\section*{Short-circuit heating of a GaN layer on a substrate: the assumption of a uniform solid}

\subsection*{Statement}

A transistor switched on into a short circuit holds the supply voltage $V$ while it carries its saturation current. The time its surface takes to reach a critical temperature follows from four premises.

\begin{itemize}
\item[P1.] Heat flows in one dimension, along the depth $z\ge0$, by Fourier's law. The temperature rise $\theta(z,t)$ is zero at $t=0$ and vanishes at great depth. Each material has a thermal conductivity $k$ and a heat capacity per volume $C=\rho c$ (density times specific heat), both independent of temperature.
\item[P2.] From $t=0$ on the voltage is constant and the current is $I_0(1-aT)$, where $T(t)=\theta(0,t)$ is the rise at the surface and $a>0$ is a constant. All the power enters the solid at $z=0$, spread evenly over an area $A$. The heat flux there is $P=P_0(1-aT)$, with $P_0=VI_0/A$.
\item[P3.] The critical time is the time at which $T$ reaches a given rise $T_c$, with $aT_c<1$.
\item[P4.] The solid is uniform: the material at the surface, marked by the index 1, fills the half-space.
\end{itemize}

For material $i$, write $\kappa_i=k_i/C_i$ for the diffusivity and $\varepsilon_i=\sqrt{k_iC_i}$ for the effusivity. Define
\begin{equation}
h=\frac{aP_0}{\varepsilon_1},\qquad x=h\sqrt t,\qquad
f(w)=e^{w^2}\operatorname{erfc}w,\qquad
G(w)=\frac1{\sqrt\pi}-w f(w).
\label{eq:defs}
\end{equation}
Under P1--P4 the surface rise $T_0$ and the critical time $t_0$ are
\begin{equation}
T_0(t)=\frac{1-f(x)}{a},\qquad t_0=\frac{x_c^2}{h^2},\qquad\text{where } f(x_c)=1-aT_c .
\label{eq:uniform}
\end{equation}
For $aT_c\ll1$ this time is
\begin{equation}
t_0=t_{00}\left[1+\frac\pi2\,aT_c+O\!\left(a^2T_c^2\right)\right],\qquad
t_{00}=\frac{\pi k_1C_1T_c^2}{4P_0^2},
\label{eq:smalla}
\end{equation}
so that $t_{00}$ is the critical time at constant power.

The assumption examined here is P4. For a GaN-on-SiC transistor it is replaced by the following premise, and P1--P3 are kept.

\begin{itemize}
\item[P4$'$.] Material 1 forms a layer $0<z<d$ on a substrate of material 2, which fills $z>d$. Temperature and heat flux are continuous at $z=d$.
\end{itemize}

Two new pure numbers then appear, the effusivity contrast and the ratio of the layer thickness to the diffusion length:
\begin{equation}
r=\frac{\varepsilon_1-\varepsilon_2}{\varepsilon_1+\varepsilon_2},\qquad
y=\frac{d}{\sqrt{\kappa_1t}} .
\label{eq:ry}
\end{equation}
Effusivities are positive, so $|r|<1$.

\textbf{Correction to the temperature.} Under P1--P3 and P4$'$ the surface rise is $T=T_0+T_1+\Delta$, where the term of first order in $r$ and the remainder obey
\begin{equation}
T_1(t)=\frac{4r}{a}\,x\,e^{-y^2}G(x+y),\qquad
|\Delta|\le\frac{2r^2}{1-|r|}\,\frac{f(x)}{a}.
\label{eq:T1}
\end{equation}

\textbf{Correction to the critical time.} The critical time $t_c$ of the layered solid satisfies
\begin{equation}
\ln\frac{t_c}{t_0}=\lambda+O(r^2),\qquad
\lambda=-4rW,\qquad
W=e^{-y_c^2}\,\frac{G(x_c+y_c)}{G(x_c)},
\label{eq:shift}
\end{equation}
with $y_c=d/\sqrt{\kappa_1t_0}$. The weight $W$ lies in the range $0<W\le e^{-y_c^2}$. It falls with increasing $d$, and at fixed $P_0$, $T_c$ and $d>0$ it rises with $a$. To first order, therefore, a substrate of higher effusivity than the layer ($r<0$) lengthens the critical time, and it does so by a larger factor the more steeply the current falls with temperature.

\textbf{Size.} For the model GaN-on-SiC transistor whose assumed parameters are listed in the last section, shorted at 400 V, the correction is $\lambda=0.368$. It raises the critical time from 4.85 $\mu$s to $t_0e^\lambda=7.01$ $\mu$s. The solution to all orders in $r$ gives 7.08 $\mu$s.

\subsection*{The functions $f$ and $G$}

Shifting the variable in the integral that defines $\operatorname{erfc}w$ gives the first of the representations
\begin{equation}
f(w)=\frac2{\sqrt\pi}\int_0^\infty e^{-u^2-2wu}\,du,\qquad
G(w)=\frac2{\sqrt\pi}\int_0^\infty u\,e^{-u^2-2wu}\,du .
\label{eq:fG}
\end{equation}
The second follows from the first by differentiation, because the definitions (\ref{eq:defs}) give
\begin{equation}
f'(w)=2wf(w)-\frac2{\sqrt\pi}=-2G(w).
\label{eq:fprime}
\end{equation}

Three properties follow for $w\ge0$. First, $f$ falls steadily from $f(0)=1$ to zero, so the equation for $x_c$ in (\ref{eq:uniform}) has one root when $0<aT_c<1$. Second, $G$ is positive and decreasing, with $G(0)=1/\sqrt\pi$. Third, $(\ln G)''$ is four times the variance of $u$ under the positive weight $u\,e^{-u^2-2wu}$, so $\ln G$ is convex. Its slope at $w+y$ then exceeds its slope at $w$ for $y>0$, and the ratio $G(w+y)/G(w)$ increases with $w$.

\subsection*{Where the assumption enters}

Let a hat denote the Laplace transform in time, with variable $s=p^2$ and $\operatorname{Re}p>0$. With zero initial rise, the heat equation in material $i$ becomes
\begin{equation}
\frac{d^2\hat\theta}{dz^2}=q_i^2\,\hat\theta,\qquad
q_i=\frac{p}{\sqrt{\kappa_i}},\qquad k_iq_i=\varepsilon_ip .
\label{eq:heat}
\end{equation}
The equation is linear, so the surface rise is proportional to the surface flux $\hat P=-k_1\,d\hat\theta/dz$ at $z=0$. Write this relation as
\begin{equation}
\hat T=\frac{\zeta(p)}{\varepsilon_1p}\,\hat P .
\label{eq:imp}
\end{equation}
The pure number $\zeta$ contains the whole structure of the solid below the surface.

Let $j=1-aT$ be the current as a fraction of its initial value. By P2, $\hat P=P_0\hat\jmath$, and by definition $\hat\jmath=1/p^2-a\hat T$. Inserting (\ref{eq:imp}) gives $\hat\jmath=1/p^2-h\zeta\hat\jmath/p$, or
\begin{equation}
\hat\jmath=\frac1{p\,\bigl(p+h\zeta\bigr)} .
\label{eq:loop}
\end{equation}
Up to this point P4 has not been used. It enters in the choice of the solution of (\ref{eq:heat}). If material 1 extends to infinite depth, the solution $e^{+q_1z}$ is excluded by the condition at great depth. Then $\hat\theta\propto e^{-q_1z}$, the surface flux is $\varepsilon_1p\,\hat T$, and
\begin{equation}
\zeta=1 .
\label{eq:zeta1}
\end{equation}
Equation (\ref{eq:zeta1}) is the entire content of P4 in this problem.

To return to the time domain, use the Laplace pair
\begin{equation}
\frac{e^{-\xi p}}{p}\quad\longleftrightarrow\quad
\frac{e^{-\xi^2/4t}}{\sqrt{\pi t}},\qquad \xi\ge0,
\label{eq:pair}
\end{equation}
together with $1/(p+h)=\int_0^\infty e^{-\eta(p+h)}\,d\eta$. For $\zeta=1$, equation (\ref{eq:loop}) becomes
\begin{equation}
j(t)=\int_0^\infty e^{-h\eta}\,\frac{e^{-\eta^2/4t}}{\sqrt{\pi t}}\,d\eta=f(x),
\end{equation}
where the last step substitutes $\eta=2\sqrt t\,u$ and uses (\ref{eq:fG}). This proves (\ref{eq:uniform}).

For small $x$, $1-f(x)=2x/\sqrt\pi-x^2+O(x^3)$. Setting this equal to $aT_c$ and solving by iteration gives
\begin{equation}
x_c=\frac{\sqrt\pi}{2}\,aT_c\left[1+\frac\pi4\,aT_c+O\!\left(a^2T_c^2\right)\right].
\end{equation}
Squaring and dividing by $h^2=a^2P_0^2/(k_1C_1)$ proves (\ref{eq:smalla}).

\subsection*{The layer on a substrate}

Under P4$'$ the layer has a finite thickness, and both exponentials are allowed in it. In the substrate the decaying one remains. With amplitudes $B_1$, $B_2$ and a coefficient $r$ still to be determined, write
\begin{equation}
\hat\theta=
\begin{cases}
B_1\left[e^{-q_1z}+r\,e^{-q_1(2d-z)}\right], & 0\le z\le d,\\[2pt]
B_2\,e^{-q_2(z-d)}, & z\ge d .
\end{cases}
\end{equation}
Continuity of temperature and of flux at $z=d$ requires
\begin{equation}
B_1e^{-q_1d}(1+r)=B_2,\qquad
\varepsilon_1B_1e^{-q_1d}(1-r)=\varepsilon_2B_2 .
\end{equation}
The quotient of these two conditions is
\begin{equation}
\frac{1+r}{1-r}=\frac{\varepsilon_1}{\varepsilon_2}\equiv m,
\label{eq:m}
\end{equation}
whose solution is the contrast $r$ of (\ref{eq:ry}), independent of $p$. At the surface the rise is $B_1(1+re^{-2q_1d})$ and the flux is $\varepsilon_1pB_1(1-re^{-2q_1d})$. Comparison with (\ref{eq:imp}) gives the replacement for (\ref{eq:zeta1}):
\begin{equation}
\zeta=\frac{1+rE}{1-rE},\qquad E=e^{-\sigma p},\qquad \sigma=\frac{2d}{\sqrt{\kappa_1}} .
\label{eq:zeta}
\end{equation}
The substrate enters through its effusivity alone. If $\varepsilon_2=\varepsilon_1$, then $\zeta=1$ and (\ref{eq:uniform}) holds unchanged, even when the two conductivities differ.

Insert (\ref{eq:zeta}) into (\ref{eq:loop}) and put $g=(p-h)/(p+h)$. Since $1-g=2h/(p+h)$,
\begin{equation}
\frac1{p+h\zeta}=\frac{1-rE}{(p+h)(1-g\,rE)}
=\frac1{p+h}-\frac{2h}{(p+h)^2}\sum_{n=1}^\infty (rE)^n g^{\,n-1}.
\label{eq:series}
\end{equation}
For $\operatorname{Re}p\ge0$ both $|E|$ and $|g|$ are at most 1, so the series converges uniformly there for every $|r|<1$. The term of order $r^n$ carries the factor $e^{-2nq_1d}$, which belongs to a path of $n$ round trips between the surface and the interface.

\subsection*{The first correction}

The term $n=1$ of (\ref{eq:series}), with $a\hat T=1/p^2-\hat\jmath$, gives
\begin{equation}
\hat T_1=\frac{2hr}{a}\,\frac{e^{-\sigma p}}{p\,(p+h)^2}.
\label{eq:T1hat}
\end{equation}
Now $1/(p+h)^2=\int_0^\infty\eta\,e^{-\eta(p+h)}\,d\eta$, and the pair (\ref{eq:pair}) with $\xi=\sigma+\eta$ yields
\begin{equation}
T_1=\frac{2hr}{a}\int_0^\infty\eta\,e^{-h\eta}\,
\frac{e^{-(\sigma+\eta)^2/4t}}{\sqrt{\pi t}}\,d\eta .
\end{equation}
Substitute $\eta=2\sqrt t\,u$ and note that $\sigma/(2\sqrt t)=y$. The exponent becomes $-2xu-(y+u)^2=-y^2-u^2-2(x+y)u$, so
\begin{equation}
T_1=\frac{8rx}{a\sqrt\pi}\,e^{-y^2}\int_0^\infty u\,e^{-u^2-2(x+y)u}\,du
=\frac{4r}{a}\,x\,e^{-y^2}G(x+y).
\end{equation}
This is the first part of (\ref{eq:T1}). It contains the thermal fall of the current to all orders in $a$. Because $G$ is positive, $T_1$ has the sign of $r$ at all $t>0$. At early times it is suppressed by the factor $\exp(-d^2/\kappa_1t)$, so no power of $\sqrt t$ in the short-time expansion of $T$ depends on the substrate.

\subsection*{All orders, and the bound on the remainder}

For $\operatorname{Re}p\ge0$ the real part of $\zeta$ is $(1-|rE|^2)/|1-rE|^2$, which is positive. Hence $p+h\zeta$ has no zero there, and $\hat\jmath$ is analytic in the $s$ plane cut along the negative real axis. It behaves as $1/s$ at large $|s|$ and as $1/(hm\sqrt s)$ near the origin. The inversion contour can therefore be folded onto the cut, with no contribution from the large arcs or from the origin. On the two sides of the cut $s=-\omega^2$ and $p=\pm i\omega$, and the values of $\hat\jmath$ are complex conjugates. Their difference gives
\begin{equation}
j(t)=\frac2\pi\int_0^\infty e^{-\omega^2t}\,
\operatorname{Re}\frac1{i\omega+h\,\zeta(i\omega)}\,d\omega .
\label{eq:cut}
\end{equation}

Put $\omega=hv$ and introduce the time-independent number
\begin{equation}
\beta=xy=\frac{hd}{\sqrt{\kappa_1}}=\frac{aP_0d}{k_1}.
\label{eq:beta}
\end{equation}
Then $E=e^{-2i\beta v}$, and (\ref{eq:m}) and (\ref{eq:zeta}) give
\begin{equation}
\zeta=\frac{m\cos\beta v+i\sin\beta v}{\cos\beta v+im\sin\beta v}.
\end{equation}
Taking the real part in (\ref{eq:cut}) leaves
\begin{equation}
1-aT=\frac2\pi\int_0^\infty
\frac{m\,e^{-x^2v^2}\,dv}
{m^2(\cos\beta v-v\sin\beta v)^2+(v\cos\beta v+\sin\beta v)^2}.
\label{eq:full}
\end{equation}
The integrand is positive and decreases with $x$. The surface rise therefore grows steadily from zero towards $1/a$, and the layered solid has one critical time for each $T_c$ allowed by P3. It is found by setting the right side of (\ref{eq:full}) equal to $1-aT_c$. For $m=1$ the denominator is $1+v^2$, so that
\begin{equation}
f(x)=\frac2\pi\int_0^\infty\frac{e^{-x^2v^2}}{1+v^2}\,dv .
\label{eq:fcut}
\end{equation}

To bound the remainder, insert the series (\ref{eq:series}) into (\ref{eq:cut}). Its terms of order $r^0$ and $r^1$ reproduce $T_0$ and $T_1$. On the cut $|E|=|g|=1$, so the terms with $n\ge2$ together have a modulus of at most
\begin{equation}
\frac{2h}{h^2+\omega^2}\sum_{n=2}^\infty|r|^n
=\frac{2h}{h^2+\omega^2}\,\frac{r^2}{1-|r|}.
\end{equation}
Integration with the help of (\ref{eq:fcut}) gives $a|\Delta|\le2r^2f(x)/(1-|r|)$, the second part of (\ref{eq:T1}).

\subsection*{The shift of the critical time}

By (\ref{eq:full}), $T$ is a smooth function of $r$ and of $t>0$, with $\partial T/\partial t>0$. The implicit function theorem then makes $t_c$ a smooth function of $r$, equal to $t_0$ at $r=0$. Expand the condition $T(t_c)=T_c$ in $\ln(t_c/t_0)$ and use $T_0(t_0)=T_c$:
\begin{equation}
\left.t\,\frac{dT_0}{dt}\right|_{t_0}\ln\frac{t_c}{t_0}+T_1(t_0)=O(r^2).
\end{equation}
Since $t\,dx/dt=x/2$, equation (\ref{eq:fprime}) gives $t\,dT_0/dt=xG(x)/a$. Dividing $-T_1(t_0)$ by this slope cancels the factor $x_c/a$ and leaves (\ref{eq:shift}).

\textbf{Dependence on thickness.} Both $e^{-y_c^2}$ and $G(x_c+y_c)$ are positive and decrease with $y_c$. Hence $W$ falls from 1 at $d=0$ towards zero and does not exceed $e^{-y_c^2}$. For a tolerance $\delta<4|r|$, a sufficient condition for $|\lambda|\le\delta$ is therefore
\begin{equation}
d\ge d_\delta=\sqrt{\kappa_1t_0\,\ln\frac{4|r|}{\delta}} .
\label{eq:dmin}
\end{equation}
In the opposite limit $d=0$, equation (\ref{eq:zeta}) gives $\zeta=m$. Then $h$ is replaced by $mh=aP_0/\varepsilon_2$, the value for a uniform solid of the substrate material, and
\begin{equation}
t_c=\frac{t_0}{m^2},\qquad
\ln\frac{t_c}{t_0}=-4\operatorname{artanh}r=-4r-\frac43r^3-\dots
\label{eq:thin}
\end{equation}
This agrees with (\ref{eq:shift}) at $W=1$. In this limit the logarithm has no term in $r^2$, and the first-order time is accordingly defined as $t_0e^\lambda$.

\textbf{Dependence on the fall of the current.} Hold $P_0$, $T_c$ and $d>0$ fixed and increase $a$. The root $x_c$ increases, because $f$ is decreasing. Eliminating $a$ from (\ref{eq:uniform}) gives
\begin{equation}
\sqrt{t_0}=\frac{\varepsilon_1T_c}{P_0}\,\frac{x_c}{1-f(x_c)} .
\end{equation}
The function $1-f$ vanishes at zero and has the decreasing slope $2G$, so the last fraction increases with $x_c$. Thus $t_0$ increases and $y_c$ decreases. The smaller $y_c$ raises $W$, and by the convexity of $\ln G$ the larger $x_c$ raises it as well. The weight is therefore least in the limit of constant power, $a\to0$, where it becomes
\begin{equation}
W_0=\sqrt\pi\,e^{-y_0^2}G(y_0),\qquad
y_0=\frac{d}{\sqrt{\kappa_1t_{00}}}=\frac{2P_0d}{\sqrt\pi\,k_1T_c}.
\label{eq:W0}
\end{equation}

\textbf{Dependence on voltage.} At fixed $I_0$, $A$, $a$ and $T_c$ the root $x_c$ is fixed, and the uniform solid has $t_0\propto V^{-2}$. By (\ref{eq:beta}), $y_c=\beta/x_c$ is proportional to $Vd$, so $W$ falls as the voltage rises. For $r<0$ the first-order time $t_0e^\lambda$ therefore falls faster than $V^{-2}$.

\subsection*{Size of the correction at 400 V}

The model transistor starts at 300 K and is shorted at $V=400$ V. Its GaN layer has the conductivity $k_1=210$ W/(m K), a compiled value for the lattice conductivity at that temperature (Toher 2017), held constant according to P1. All other parameters are assumed:
\begin{itemize}
\item for the layer, a thickness $d=2$ $\mu$m and a heat capacity $C_1=2.5$ J/(cm$^3$ K);
\item for the model substrate that stands for the SiC, $k_2=400$ W/(m K) and $C_2=2.0$ J/(cm$^3$ K);
\item for the transistor, an initial current $I_0=20$ A over an area $A=1$ mm$^2$, a coefficient $a=0.001$ K$^{-1}$ and a critical rise $T_c=500$ K.
\end{itemize}
The results below are those of this model.

\textbf{Uniform solid.} The initial flux is $P_0=8$ kW/mm$^2$, and the time scale of the feedback is $1/h^2=8.20$ $\mu$s. At constant power the critical time is $t_{00}=1.61$ $\mu$s. With $aT_c=0.50$, equation (\ref{eq:uniform}) gives $x_c=0.769$ and $t_0=4.85$ $\mu$s, which is 3.01 times as long.

\textbf{First correction.} The diffusivity of the layer is $\kappa_1=0.840$ cm$^2$/s, and the diffusion length at $t_0$ is $\sqrt{\kappa_1t_0}=20.2$ $\mu$m. This exceeds the layer thickness, and $y_c=0.0991$. The effusivity ratio is $m=0.810$, so $r=-0.105$. With $G(x_c)=0.180$ and $G(x_c+y_c)=0.159$, equation (\ref{eq:shift}) gives
\begin{equation}
W=0.878,\qquad \lambda=0.368,\qquad t_0e^\lambda=7.01\ \mu\text{s}.
\end{equation}
The first correction lengthens the critical time by 45 percent. At constant power, (\ref{eq:W0}) gives the smaller weight $W_0=0.725$ and $\lambda=0.304$.

\textbf{Remainder.} At the time $t_0$ the first correction to the surface temperature is $T_1=-50.9$ K. The bound in (\ref{eq:T1}) limits the remainder to 12 K, and evaluation of (\ref{eq:full}) gives $\Delta=0.56$ K. Solving (\ref{eq:full}) for the critical time, with $\beta=0.0762$, gives $t_c=7.08$ $\mu$s, from which the first-order time differs by 0.99 percent. A uniform solid of the substrate material would give $t_0/m^2=7.39$ $\mu$s by (\ref{eq:thin}). The critical time of the model transistor is thus closer to that of its substrate than to that of the layer in which the heat enters.

\textbf{Other thicknesses.} The table varies the assumed thickness and keeps the other parameters, so that $t_0$ is the same in each row. The last column is the root of (\ref{eq:full}).

\begin{center}
\begin{tabular}{cccccc}
\hline
$d$ ($\mu$m) & $y_c$ & $W$ & $\lambda$ & $t_0e^\lambda$ ($\mu$s) & $t_c$ ($\mu$s)\\
\hline
2 & 0.0991 & 0.878 & 0.368 & 7.01 & 7.08\\
5 & 0.248 & 0.702 & 0.295 & 6.51 & 6.63\\
10 & 0.495 & 0.448 & 0.188 & 5.86 & 5.98\\
20 & 0.991 & 0.135 & 0.0569 & 5.14 & 5.16\\
\hline
\end{tabular}
\end{center}

For a tolerance $\delta=0.01$, condition (\ref{eq:dmin}) guarantees $|\lambda|\le\delta$ for layers at least 39.0 $\mu$m thick, which is 20 times the thickness of the layer in the model transistor.

The layer thickness $d$ is varied continuously in the figure, which shows the critical time $t_c$ and its first-order value $t_0e^\lambda$ at $V=400$ V, with the other parameters of the model held fixed. Both fall from close to the time of the uniform substrate, $t_0/m^2=7.39$ $\mu$s, to that of the uniform layer material, $t_0=4.85$ $\mu$s, and beyond $d_\delta=39.0$ $\mu$m the substrate has almost no effect. The first-order time follows the full solution closely and lies slightly below it in the transition, by 2.0 percent at $d=10$ $\mu$m.

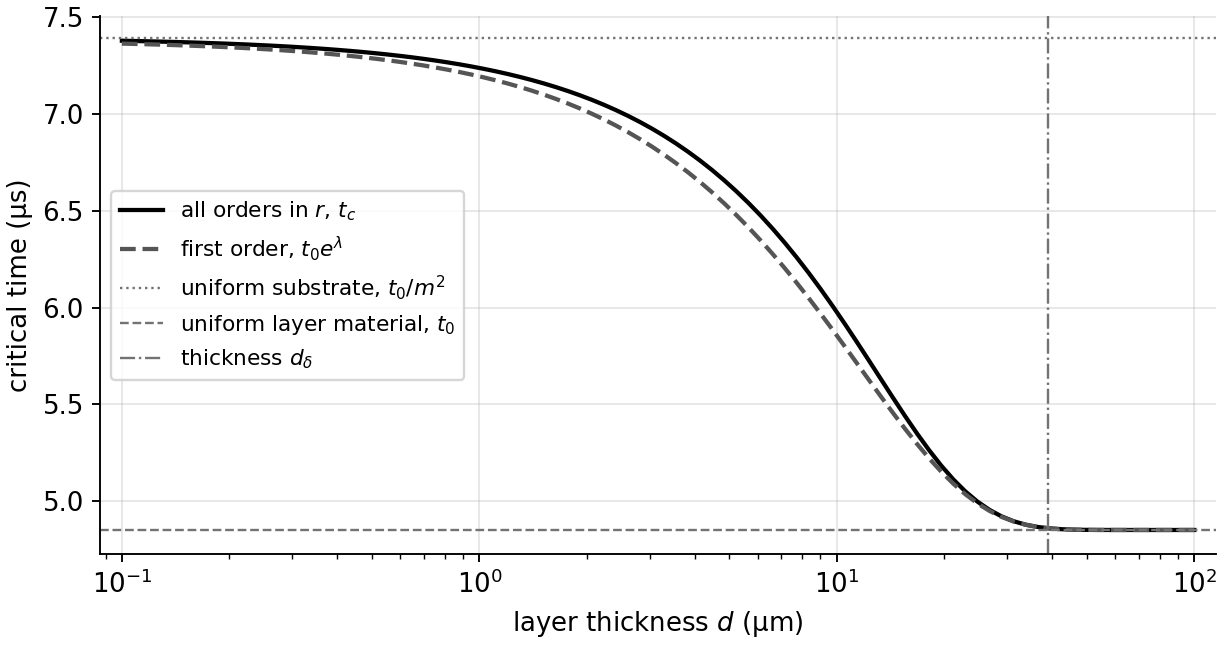

